HALO POCKETS IN A LONG CHANNEL: SUBTHRESHOLD CURRENT AND THRESHOLD

A halo process places extra acceptors near both ends of an n-channel transistor. The problems below derive how these two short pockets control the current and threshold of a long analogue device on the same wafer.

Conventions and premises

The coordinate y runs along the channel from the source (y = 0) to the drain (y = L). The width is W, and source and body are tied together. The thermal voltage is φt = kT/q. The electron quasi-Fermi potential V(y), measured from the source, obeys V(0) = 0 and V(L) = Vds. The surface potential ψs(y) is measured from the neutral body, and the current I is positive when it enters the drain.

The model rests on five premises.

(a) Electrons follow Boltzmann statistics. Their number per unit area is N(y) = Nb exp[(ψs − V)/φt], where Nb is taken as one constant for all y and all gate voltages.
(b) In subthreshold, the electron charge is left out of the gate equation.
(c) The gate equation holds separately at each y, so lateral fields do not alter ψs.
(d) The mobility μ is constant, and there is no generation or recombination.
(e) Below the interface lies an undoped silicon layer of thickness d, which ends on a heavily doped p-type plane. The potential drop inside that plane is left out. A pocket is a thin sheet of D ionised acceptors per unit area at the interface.

PROBLEM 1. How far does a pocket shift the local threshold?

The oxide capacitance per unit area is Cox, and that of the undoped layer is Cd = Ks ε0/d, where Ks is the static dielectric constant of silicon. Find ψs as a function of the gate voltage VG, with and without the acceptor sheet.

Solution

The potential falls by ψs across the undoped layer, so the field there is ψs/d and the electric displacement is Cd ψs. The acceptor sheet carries the charge −qD per unit area. By Gauss's law the displacement in the oxide is therefore larger by qD:

oxide displacement = Cd ψs + qD.

Dividing by Cox gives the oxide voltage. With the flat-band voltage VFB of the pocket-free stack,

VG − VFB = ψs + (Cd ψs + qD)/Cox.

Collecting the terms in ψs gives

ψs = (VG − VFB − qD/Cox)/m, with m = 1 + Cd/Cox.

A pocket thus needs the additional gate voltage

ΔVp = qD/Cox

to reach the same ψs, and hence the same electron density at the same V, as the centre. This is the local threshold excess. At a common gate voltage, the surface potential in the pocket lies below that of the centre by ΔVp/m. The factor m is the same in both regions, because the sheet changes neither Cd nor Cox.

PROBLEM 2. What current flows when ψs varies along the channel?

Start from drift and diffusion, and find I for an arbitrary profile ψs(y).

Solution

With the Einstein relation, the diffusion coefficient is μφt. The electron current per unit width in the +y direction is the sum of drift and diffusion:

J = −qμN dψs/dy + qμφt dN/dy.

Premise (a) gives φt dN/dy = N(dψs/dy − dV/dy). The terms in dψs/dy cancel, leaving J = −qμN dV/dy. The current entering the drain flows towards −y, so

I = qμWN dV/dy = qμW Nb exp(ψs/φt) exp(−V/φt) dV/dy.

By premise (d), I is the same at every y. By premise (b), ψs does not depend on V. The variables therefore separate:

I exp(−ψs/φt) dy = qμW Nb exp(−V/φt) dV.

Integrating the left side from 0 to L and the right side from 0 to Vds gives

I = qμW Nb φt [1 − exp(−Vds/φt)] / ∫ exp(−ψs/φt) dy.

The integral in the denominator runs over the whole channel and acts as a series resistance. Sections of low surface potential enter it with exponentially large weight.

PROBLEM 3. How much channel length is a pocket worth?

Let the local threshold excess be a function ΔV(y) that vanishes in the centre, where the surface potential is ψc. Evaluate the integral of Problem 2. Then specialise to two pockets, each of length Lp and constant excess ΔVp, with L ≥ 2Lp.

Solution

Problem 1 gives ψs(y) = ψc − ΔV(y)/m. Hence

∫ exp(−ψs/φt) dy = exp(−ψc/φt) ∫ exp[ΔV(y)/(mφt)] dy.

Writing the last integrand as 1 plus the remainder gives

∫ exp(−ψs/φt) dy = exp(−ψc/φt) (L + L*),

L* = ∫ {exp[ΔV(y)/(mφt)] − 1} dy.

The remainder vanishes wherever ΔV = 0, so the pockets alone contribute to L*. For the two uniform pockets, with u = ΔVp/(mφt),

L* = 2Lp (e^u − 1).

The current becomes

I = qμW Nb φt exp(ψc/φt) [1 − exp(−Vds/φt)] / (L + L*).

In subthreshold, the halo transistor carries the current of a pocket-free transistor of length L + L*. The added length L* does not depend on L.

PROBLEM 4. What is the threshold of the whole transistor?

Define the threshold VT as the gate voltage at which I = I0 W/L, with a fixed current I0 and a fixed Vds. Choose I0 small enough that premise (b) holds at every y when VG = VT. Find the shift ΔVT relative to a pocket-free transistor of the same L.

Solution

In the centre ψc = (VG − VFB)/m, so both transistors have a current proportional to exp[VG/(mφt)]. At equal gate voltage, the current of the halo device is smaller by the factor L/(L + L*). The additional gate voltage ΔVT must restore it:

exp[ΔVT/(mφt)] · L/(L + L*) = 1.

Taking the logarithm gives

ΔVT = mφt ln(1 + L*/L) = mφt ln[1 + (2Lp/L)(e^u − 1)].

Two checks follow at once. For ΔVp = 0 the shift vanishes. For L = 2Lp the pockets fill the channel, the bracket reduces to e^u, and ΔVT = ΔVp.

The subthreshold swing, which is the gate voltage per decade of current, is S = mφt ln 10 with or without pockets, because L* does not depend on VG.

PROBLEM 5. How does the threshold shift fade with length?

Find the behaviour of ΔVT for L far below and far above L*, its slope against the logarithm of L, and the length at which it has fallen to a chosen value δ.

Solution

Short of L*. If 2Lp ≤ L ≪ L*, the 1 in the logarithm can be dropped:

ΔVT ≈ mφt ln(L*/L).

This is the logarithmic tail. Such a range of L exists when e^u ≫ 1, since L*/(2Lp) = e^u − 1. Its upper end grows exponentially with the local excess ΔVp.

Beyond L*. If L ≫ L*, the expansion ln(1 + x) ≈ x gives

ΔVT ≈ mφt L*/L.

The logarithmic tail thus ends around L*, and an inverse-length tail follows. At L = L* the shift is mφt ln 2.

Slope. Differentiation at any L > 2Lp gives

dΔVT/d(ln L) = −mφt L*/(L + L*).

Per decade of length this is −S L*/(L + L*). Deep in the logarithmic range, the threshold therefore falls by one subthreshold swing per decade of L.

Required length. Setting ΔVT = δ and solving for L gives

L(δ) = L*/{exp[δ/(mφt)] − 1}.

This applies when the result is at least 2Lp, which means δ ≤ ΔVp.

PROBLEM 6. Does the shape of the pocket matter at fixed dose?

Keep the number of acceptors and the length Lp of each pocket, but let the excess fall linearly from 2ΔVp at the junction to zero at the inner edge. Compare L* with that of the uniform pocket.

Solution

At the source end, ΔV(y) = 2ΔVp(1 − y/Lp). Its average over the pocket is ΔVp, so the dose is unchanged. One pocket contributes the integral

∫ exp[2u(1 − y/Lp)] dy = Lp (e^(2u) − 1)/(2u) = Lp e^u (sinh u)/u,

taken from 0 to Lp. The drain pocket is the mirror image and contributes the same. Therefore

L*(triangle) = 2Lp [e^u (sinh u)/u − 1].

Because (sinh u)/u > 1 for u > 0, this exceeds the value for the uniform pocket. The direction of the change is general. The exponential function is convex, so by Jensen's inequality the average of exp[ΔV/(mφt)] over a pocket is at least the exponential of the average of ΔV/(mφt). Among all profiles with the same dose in the same length, the uniform pocket has the smallest L*, and hence the smallest threshold shift.

PROBLEM 7. What happens if the drain removes one barrier?

Return to uniform pockets. Suppose that a high drain voltage brings the excess of the drain pocket down from ΔVp to zero and leaves the source pocket unchanged. Take Vds ≫ φt before and after, so that exp(−Vds/φt) can be dropped. Find the change in current at fixed VG and the corresponding change in threshold.

Solution

Each pocket contributes L*/2. Removing one changes the effective length from L + L* to L + L*/2, so the current rises by the factor

r = (L + L*)/(L + L*/2).

The threshold falls by

mφt ln r.

Since L + L* < 2L + L*, the factor r is below 2. The drop is thus smaller than mφt ln 2 for every L, and it approaches this bound for L ≪ L*. For L ≫ L* it becomes mφt L*/(2L). A drain-controlled current therefore survives in a long transistor for as long as L* is comparable with L, although the drain acts on the last section of length Lp alone.

PROBLEM 8. Application to an analogue silicon transistor

An analogue transistor of length L = 5.0 µm is made with the pockets of a digital halo process and operated at 300 K. The static dielectric constant of silicon is Ks = 11.7 (compiled value, Ioffe Institute). The other parameters describe a model device and are assumed: an oxide of dielectric constant 3.9 and thickness 2.5 nm, an undoped layer of d = 30 nm, and pockets of length Lp = 100 nm with D = 1.2 × 10¹² cm⁻².

Find (i) the threshold shift and its length dependence, (ii) the length needed for a shift of 5 mV, (iii) the effect of pocket shape and of the drain, and (iv) the current ratio of two transistors of lengths L and 2L with equal W, VG and Vds.

Solution

(i) Threshold shift. The capacitances give

m = 1 + Cd/Cox = 1.25,
mφt = 32.3 mV,
S = 74.4 mV per decade.

The local excess is ΔVp = qD/Cox = 139 mV, so u = 4.31 and e^u = 74.2. The length added by the pockets is

L* = 2Lp (e^u − 1) = 14.6 µm.

The drawn length of 5.0 µm is smaller than this. The formula of Problem 4 gives

ΔVT = 44.2 mV.

The pockets occupy 4.0 % of the channel but supply 75.6 % of the integral that limits the current.

The same formula at other lengths gives the table below. The last column is L*/(L + L*), the fall of ΔVT per decade of length in units of S. In the first row the pockets fill the channel, and the last column is the slope on the side of larger L.

L (µm) | ΔVT (mV) | L*/(L + L*)
0.2 | 139.2 | 0.987
1.0 | 88.9 | 0.936
5.0 | 44.2 | 0.746
20.0 | 17.8 | 0.423
100.0 | 4.4 | 0.128

The first row returns ΔVp. Down the table the slope passes from the logarithmic to the inverse-length regime.

The threshold shift follows the straight line of the logarithmic tail in short channels and bends away from it as L approaches L* = 14.6 µm, where the line reaches zero but the shift is still 22.4 mV. The curves show the full formula of Problem 4 and the approximation mφt ln(L*/L) against the channel length on a logarithmic scale. The uniform pockets are held at Lp = 100 nm and D = 1.2 × 10¹² cm⁻², with the temperature and layers of this transistor.

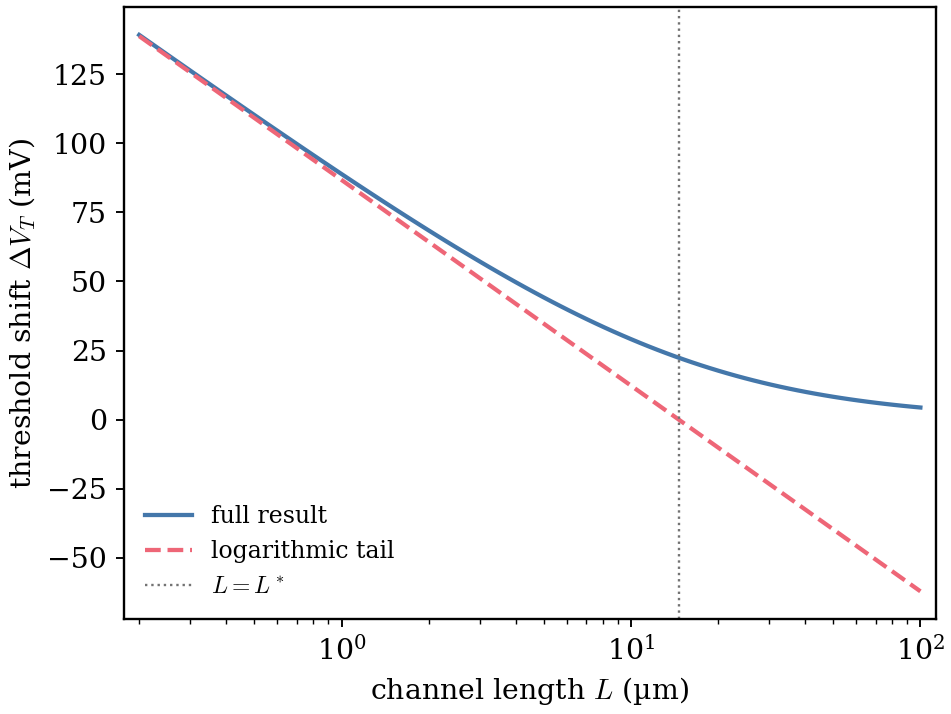

(ii) Required length. For δ = 5 mV, Problem 5 gives

L(δ) = 87.5 µm,

which is 875 times the length of one pocket.

(iii) Shape and drain. If the same dose has the triangular profile of Problem 6, L* becomes 128 µm and the shift at L = 5.0 µm becomes 106 mV. In this model, the dose and length of the pocket do not fix the threshold of the long transistor; the profile must be known too.

If instead the pockets are uniform and the drain removes the excess of its own pocket, the current at fixed gate voltage rises by the factor r = 1.59. The threshold falls by 15.1 mV.

(iv) Current ratio. The effective lengths, not the drawn ones, set the ratio:

I(L)/I(2L) = (2L + L*)/(L + L*) = 1.25.

Without pockets it would be 2. A ratio of 2 is recovered if the longer device is replaced by two transistors of length L in series with a common gate. Let the shared n-type region between them have so high a potential that its part of ∫ exp(−ψs/φt) dy can be dropped. The two integrals then add to twice that of one transistor, and the current is halved at the same total Vds. Repeating the complete transistor repeats its pockets as well, so the drawn length and L* scale together.